# Hole mass from evanescent decay

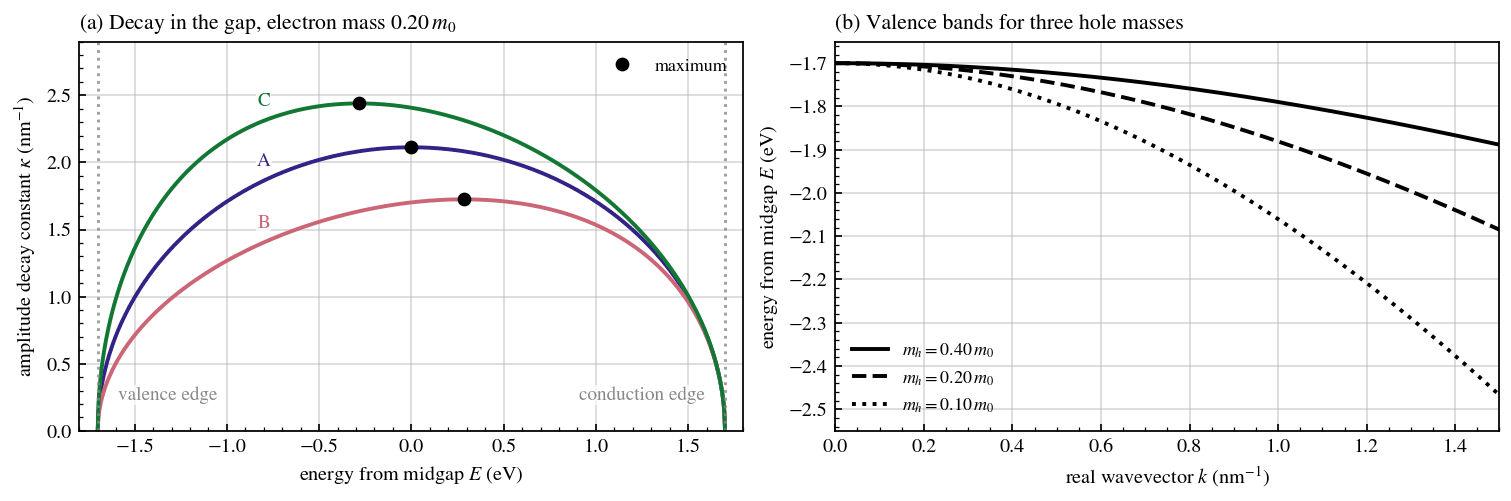

Inside a semiconductor's band gap, an electron state decays with depth $z$ as $e^{-\kappa z}$. The energy dependence of the decay constant $\kappa$ carries information about both neighbouring bands. The example is a two-band model with rough GaN values, a gap $E_g=3.40$ eV and an electron mass $m_e=0.20\,m_0$ ($m_0$ is the free-electron mass), for motion normal to the interface. Curves A, B and C differ only in the hole mass $m_h$.

## Position of the maximum

Near either edge, $\kappa^2$ grows in proportion to the local band mass times the energy distance from that edge. The three curves therefore merge at the conduction edge, where they share $m_e$, and fan out at the valence edge. A heavier hole makes the left flank steeper and draws the maximum towards it. In this model the maximum lies at

$$E_b=-\frac{E_g}{4}\,\frac{m_h-m_e}{m_h+m_e},\qquad\text{so}\qquad \frac{m_h}{m_e}=\frac{E_g-4E_b}{E_g+4E_b}.$$

Only energies enter, so the mass ratio can be found without calibrating the vertical axis. For curve C, $E_b\approx-0.28$ eV gives $m_h/m_e\approx4.52/2.28\approx2.0$. Its valence band is the solid line in panel (b), the flattest of the three.

Reversing the sign of $E_b$ inverts the mass ratio. The black dot on curve B thus fixes its hole mass, and with it the matching line in panel (b).

## Height as a second measure

The maximum value of $\kappa^2$ is proportional to $m_em_h/(m_e+m_h)$. Relative to the equal-mass curve A, a mass ratio of 2 should raise it by a factor of $4/3$. The peak heights of C and A give $(2.44/2.11)^2\approx1.34$, in agreement with the mass found from the position.

The mass obtained is that of the valence band coupled to the conduction band; an uncoupled heavy-hole band does not enter these curves. For very unequal masses the model itself becomes unreliable.